Dear colleague,

The axial stress on the axis of a via rises from zero at the mouth towards a deep value, and readings taken along the way determine both that value and the radius of the via. I derive the profile below, invert a set of readings for a tungsten via, and follow their errors into the inferred parameters.

The readings are made up for this exercise and rounded as data are. Each is the axial stress $\sigma_z$ at a point of the axis, at a depth $z$ below the free surface, with tension counted positive.
\begin{center}
\begin{tabular}{ccc}
$i$ & $z_i$ ($\mu$m) & $\sigma_i$ (MPa) \\
\hline
1 & 0.50 & 162 \\
2 & 0.75 & 254 \\
3 & 1.00 & 326 \\
4 & 1.50 & 381 \\
5 & 2.00 & 416 \\
6 & 3.00 & 430 \\
\end{tabular}
\end{center}
Take their errors to be independent and Gaussian, with zero mean and standard deviation $s=5$ MPa, and take the depths as free of error until I treat them separately. We want the deep stress $S$, the radius $a$ and the mismatch strain $e$, each with its uncertainty. We also want to know whether the reading at 3 $\mu$m can stand for the deep value.

\medskip\noindent\textbf{The model.}
The solid fills the half-space $z>0$, its surface is free of traction, and it obeys linear elasticity at small strain. A single via occupies the cylinder $r<a$, extends to unbounded depth and is bonded directly to its host. I assume that via and host have the same isotropic constants: bulk modulus $K$ and shear modulus $G$, or equivalently Young's modulus $E$ and Poisson's ratio $\nu$. The via carries a uniform mismatch strain $e$, the linear strain it would take in every direction, relative to the host, if it were cut free. These premises set the range of validity, and the values inferred below are parameters of this model.

With $\varepsilon_{ij}$ the total strain, Hooke's law inside the via reads
\begin{equation}
\sigma_{ij}=\left(K-\tfrac23G\right)\varepsilon_{kk}\,\delta_{ij}+2G\,\varepsilon_{ij}-3Ke\,\delta_{ij},
\label{hooke}
\end{equation}
and outside it the last term is absent. Consider first an infinite cylinder in an infinite solid, with no axial displacement. Take the radial displacement to be $br$ inside and $ba^2/r$ outside. It is continuous at $r=a$, and in each region it has zero curl and uniform divergence, so it satisfies equilibrium there. By \eqref{hooke}, continuity of the radial stress at $r=a$ requires
\begin{equation}
2\left(K+\tfrac13G\right)b-3Ke=-2Gb,
\qquad
b=\frac{3Ke}{2\left(K+\tfrac43G\right)}.
\end{equation}
Outside, the divergence and the axial strain both vanish, and so does the axial stress. Inside, the axial stress is $2(K-\tfrac23G)b-3Ke$, which has the uniform value
\begin{equation}
S=-Me,
\qquad
M=\frac{6KG}{K+\tfrac43G}=\frac{E}{1-\nu}.
\label{deep}
\end{equation}
A via that would shrink if cut free has $e<0$ and is under axial tension.

On the plane $z=0$ this field has no shear stress, and its normal stress is $S$ on the disc $r<a$ and zero elsewhere. To free the surface we therefore add the field of a pressure $S$ applied to that disc. Because the elastic constants are uniform, Boussinesq's solution for a homogeneous isotropic half-space applies: a normal force $P$ pressing on the surface produces the axial stress $-3Pz^3/[2\pi(\rho^2+z^2)^{5/2}]$ at depth $z$ and lateral distance $\rho$. Summing over rings that carry the force $2\pi S\rho\,d\rho$, we find on the axis
\begin{equation}
\sigma_z(z)=S-S\int_0^a\frac{3z^3\rho\,d\rho}{(\rho^2+z^2)^{5/2}}
=-\frac{Ee}{1-\nu}\,\frac{z^3}{(a^2+z^2)^{3/2}}.
\label{profile}
\end{equation}
The fractional deficit from the deep value is then
\begin{equation}
D=1-\frac{\sigma_z}{S}=1-(1+t)^{-3/2},
\qquad t=\frac{a^2}{z^2}.
\label{deficit}
\end{equation}
Taylor's theorem gives $D=\tfrac32t-\tfrac{15}{8}t^2(1+\xi)^{-7/2}$ for some $\xi$ between $0$ and $t$, so that
\begin{equation}
0<\frac{3a^2}{2z^2}-D<\frac{15a^4}{8z^4}.
\label{tail}
\end{equation}
The recovery is algebraic, with $D\simeq3a^2/(2z^2)$ at large depth. This tail is the Boussinesq stress of the net force $\pi a^2S$ that was needed to free the mouth.

\medskip\noindent\textbf{The inversion.}
The elastic constants and the mismatch enter \eqref{profile} through the single amplitude $S$, so we can find $S$ and $a$ before choosing any material constants. Introduce the reference values $\sigma_0=1$ GPa and $\ell=1$ $\mu$m, and for tensile readings define $x=(\ell/z)^2$ and $y=(\sigma_z/\sigma_0)^{-2/3}$. The profile becomes a straight line,
\begin{equation}
y=A+Bx,
\qquad
S=\sigma_0A^{-3/2},
\qquad
a=\ell\sqrt{B/A}.
\label{line}
\end{equation}
Readings at two distinct depths fix the line, and they give a unique pair $S$, $a$ provided that $A$ and $B$ come out positive. The four further readings reduce the errors and test the form of the profile.

All error propagation below is to first order in the errors. An error $\delta\sigma_i$ changes $y_i$ by $-\tfrac23y_i\,\delta\sigma_i/\sigma_i$, so the inverse variance of $y_i$ is
\begin{equation}
w_i=\left(\frac{3\sigma_i}{2s\,y_i}\right)^2.
\end{equation}
We minimise $\chi^2=\sum_iw_i(y_i-A-Bx_i)^2$. Write $W=\sum_iw_i$, denote the weighted means by $\bar x=\sum_iw_ix_i/W$ and $\bar y=\sum_iw_iy_i/W$, and put $Q=\sum_iw_i(x_i-\bar x)^2$. Setting the derivatives with respect to $A$ and $B$ to zero gives
\begin{equation}
B=\frac1Q\sum_iw_i(x_i-\bar x)\,y_i,
\qquad
A=\bar y-B\bar x.
\label{fit}
\end{equation}
The transformed readings follow, with the stress of the fitted profile in the last column.
\begin{center}
\begin{tabular}{ccccc}
$i$ & $x_i$ & $y_i$ & $w_i$ & fitted stress (MPa) \\
\hline
1 & 4.0000 & 3.3650 & 209 & 159.4 \\
2 & 1.7778 & 2.4933 & 934 & 259.5 \\
3 & 1.0000 & 2.1112 & 2146 & 322.4 \\
4 & 0.4444 & 1.9028 & 3608 & 384.6 \\
5 & 0.2500 & 1.7945 & 4837 & 411.2 \\
6 & 0.1111 & 1.7553 & 5401 & 432.2 \\
\end{tabular}
\end{center}
The sums are $W=17135$, $Q=5732$, $\bar x=0.4700$ and $\bar y=1.9018$, whence $A=1.7020$ and $B=0.4250$. The minimum of $\chi^2$ is 3.6. For a linear fit of two parameters to six Gaussian readings this minimum has mean $4$ and standard deviation $\sqrt8$. Our value lies within one standard deviation of the mean, so the readings are consistent with \eqref{profile} at the stated error.

\medskip\noindent\textbf{Random errors.}
The weights may be held fixed, because a change in a weight enters the conditions for the minimum multiplied by a residual, which makes it a second-order term. Both $\bar y$ and $B$ are then linear in the independent quantities $y_i$, whose variances are $1/w_i$. It follows that $\bar y$ has variance $1/W$ and $B$ has variance $1/Q$. Their covariance is $\sum_iw_i(x_i-\bar x)/(WQ)$, which vanishes by the definition of $\bar x$. Since $A=\bar y-B\bar x$,
\begin{equation}
V_{AA}=\frac1W+\frac{\bar x^2}{Q},
\qquad
V_{BB}=\frac1Q,
\qquad
V_{AB}=-\frac{\bar x}{Q},
\end{equation}
where $V$ is the covariance matrix of $A$ and $B$. Logarithmic differentiation of \eqref{line} gives
\begin{equation}
\frac{\delta S}{S}=-\frac32\,\frac{\delta A}{A},
\qquad
\frac{\delta a}{a}=\frac12\left(\frac{\delta B}{B}-\frac{\delta A}{A}\right).
\label{shift}
\end{equation}
Squaring and averaging, we obtain the standard deviations $s_S$ and $s_a$ from
\begin{equation}
\frac{s_S^2}{S^2}=\frac{9V_{AA}}{4A^2},
\qquad
\frac{s_a^2}{a^2}=\frac14\left(\frac{V_{AA}}{A^2}+\frac{V_{BB}}{B^2}-\frac{2V_{AB}}{AB}\right).
\end{equation}
The readings thus yield
\begin{equation}
S=(450\pm 4)\ \mathrm{MPa},
\qquad
a=(0.500\pm 0.009)\ \mu\mathrm{m}.
\end{equation}
The average product of the two relative errors in \eqref{shift} is $\tfrac34[V_{AA}/A^2-V_{AB}/(AB)]$, which is positive because $V_{AB}$ is negative. Dividing it by $(s_S/S)(s_a/a)$ gives a correlation coefficient of 0.72, so an overestimate of the radius tends to come with an overestimate of the deep stress.

The axial stress climbs steeply at depths comparable to the radius and then approaches $S$ slowly, so that even the deepest reading lies below the deep value. The figure shows this with the six readings and the profile \eqref{profile}, drawn against depth for the fitted values $S=450$ MPa and $a=0.500$ $\mu$m. The readings scatter about the curve by amounts comparable to their error of 5 MPa.

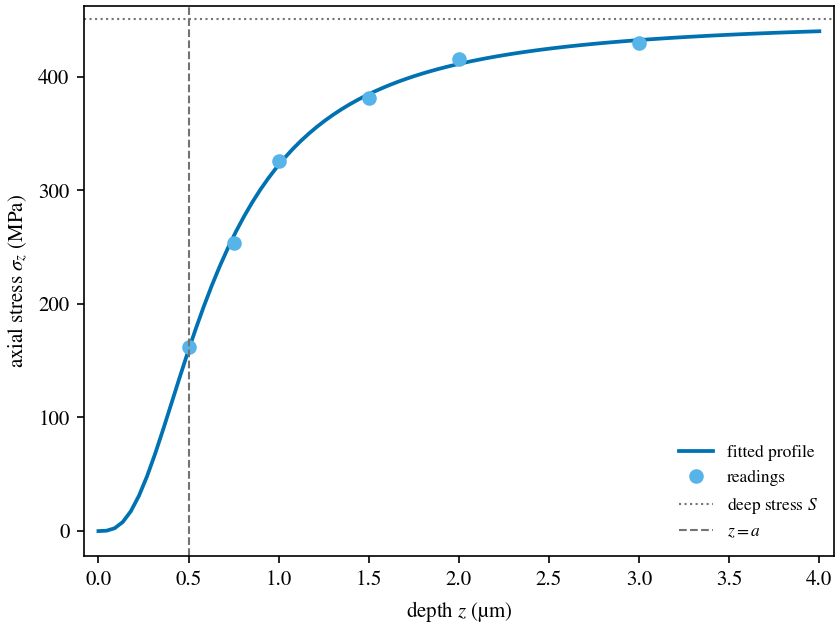

\medskip\noindent\textbf{What each depth tells you.}
Differentiating \eqref{profile} at fixed depth shows how a reading responds to the two parameters:
\begin{equation}
\frac{\delta\sigma_z}{\sigma_z}=\frac{\delta S}{S}-3\,\frac{\delta a}{a}\,g,
\qquad
g=\frac{a^2}{a^2+z^2}.
\label{response}
\end{equation}
The deficit does not depend on $S$, and its error is $\delta D=3(1-D)\,g\,\delta a/a$. At $z=3$ $\mu$m the inferred radius gives $D=(4.02\pm 0.14)$\,\%, while the tail formula gives 4.16\,\%, an excess within the bound \eqref{tail}. The model stress there falls short of $S$ by 18 MPa. Taking the deepest reading for the deep value would therefore introduce a bias of more than three times its standard deviation. Solved for the depth, \eqref{deficit} gives $z=a[(1-D)^{-2/3}-1]^{-1/2}$, so the deficit drops to 1\,\% at 6.1 $\mu$m.

Suppose now that you had kept just two readings, at depths $z_i<z_j$. Subtracting their equations \eqref{response} eliminates $\delta S/S$ and leaves
\begin{equation}
\frac{\delta a}{a}=\frac{\delta\sigma_j/\sigma_j-\delta\sigma_i/\sigma_i}{3(g_i-g_j)},
\qquad
\frac{s_a}{a}=\frac{s\sqrt{\sigma_i^{-2}+\sigma_j^{-2}}}{3(g_i-g_j)}.
\end{equation}
With $g$ evaluated at the fitted radius, readings 1 and 6 give a relative error of 2.3\,\%, whereas readings 5 and 6 give 18\,\%, more than five times as much. In the tail $g\simeq a^2/z^2$, so at a fixed ratio of the two depths the error in the radius grows as the square of the depth.

At fixed $S$, the change in stress per unit relative change in radius has magnitude $3Sa^2z^3/(a^2+z^2)^{5/2}$. Its logarithmic derivative with respect to depth, $3/z-5z/(a^2+z^2)$, vanishes at $z=a\sqrt{3/2}$. The reading that responds most strongly to the radius of our via is thus one taken at 0.61 $\mu$m, while the response to $S$ at fixed radius, $1-D$, increases steadily with depth.

\medskip\noindent\textbf{Errors common to all readings.}
If every stress is multiplied by the same calibration factor, $A$ and $B$ change in the same proportion; the inferred $S$ acquires that factor and $a$ is unchanged. If every depth is multiplied by the same factor, $A$ is unchanged and $B$ acquires the square of the factor; the inferred $a$ is rescaled like the depths and $S$ is unchanged.

A misplaced surface affects both parameters. Let the true depths be $z_i+h$ while you record $z_i$. To first order in $h$, equation \eqref{line} shifts the transformed readings by $\delta y_i=-2B(h/\ell)\,x_i^{3/2}$, and \eqref{fit} turns these shifts into
\begin{equation}
\delta B=-\frac{2Bh}{\ell Q}\sum_iw_i(x_i-\bar x)\,x_i^{3/2},
\qquad
\delta A=-\frac{2Bh}{\ell W}\sum_iw_ix_i^{3/2}-\bar x\,\delta B.
\end{equation}
For an assumed offset $h=20$ nm, equation \eqref{shift} gives $\delta a/a=-3.5$\,\% and $\delta S/S=-0.50$\,\%. The shift in the radius exceeds its random error of 1.8\,\%, while the shift in the deep stress stays below its random error of 0.87\,\%. Since the shifts are linear in $h$, you need to locate the surface to within 10 nm to keep the bias of the radius below its random error.

\medskip\noindent\textbf{The mismatch strain.}
Converting $S$ into $e$ requires the modulus $M$. The compiled room-temperature constants of tungsten listed by Blaschke are $C_{11}=522.39$ GPa, $C_{12}=204.37$ GPa and $C_{44}=160.58$ GPa. I take their Voigt averages as the isotropic constants of the model, for via and host alike:
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},
\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
These give $K=310.4$ GPa, $G=160.0$ GPa and $M=568.8$ GPa. By \eqref{deep}, $e=-S/M$ and $\delta e/e=\delta S/S-\delta M/M$. With $M$ held fixed,
\begin{equation}
e=(-792\pm 7)\ \mathrm{ppm}.
\end{equation}

If we further assume that the mismatch is wholly thermal, with constant expansion coefficients $\alpha_v$ for the via and $\alpha_h$ for the host, then $e=(\alpha_v-\alpha_h)\Delta T$, where $\Delta T$ is the temperature change from the stress-free state. I use the compiled value $\alpha_v=4.5$ ppm/K for tungsten (Kaye and Laby Online) and an assumed $\alpha_h=2.5$ ppm/K with an assumed uncertainty of 0.2 ppm/K. At fixed $M$ and $\alpha_v$,
\begin{equation}
\Delta T=-\frac{S}{M(\alpha_v-\alpha_h)},
\qquad
\frac{\delta(\Delta T)}{\Delta T}=\frac{\delta S}{S}+\frac{\delta\alpha_h}{\alpha_v-\alpha_h}.
\end{equation}
The model via has then been cooled by 396 K, with an uncertainty of 3 K from the readings and of 40 K from the host coefficient. Further stress readings at the same temperature cannot reduce the second contribution, because the profile depends on $\Delta T$ and the expansion coefficients through the product $e$.

Within the model, then, the six readings describe a via of diameter $(1.00\pm 0.02)$ $\mu$m with a deep axial tension of $(450\pm 4)$ MPa, of which 96.0\,\% has been recovered at a depth of 3 $\mu$m.

With best regards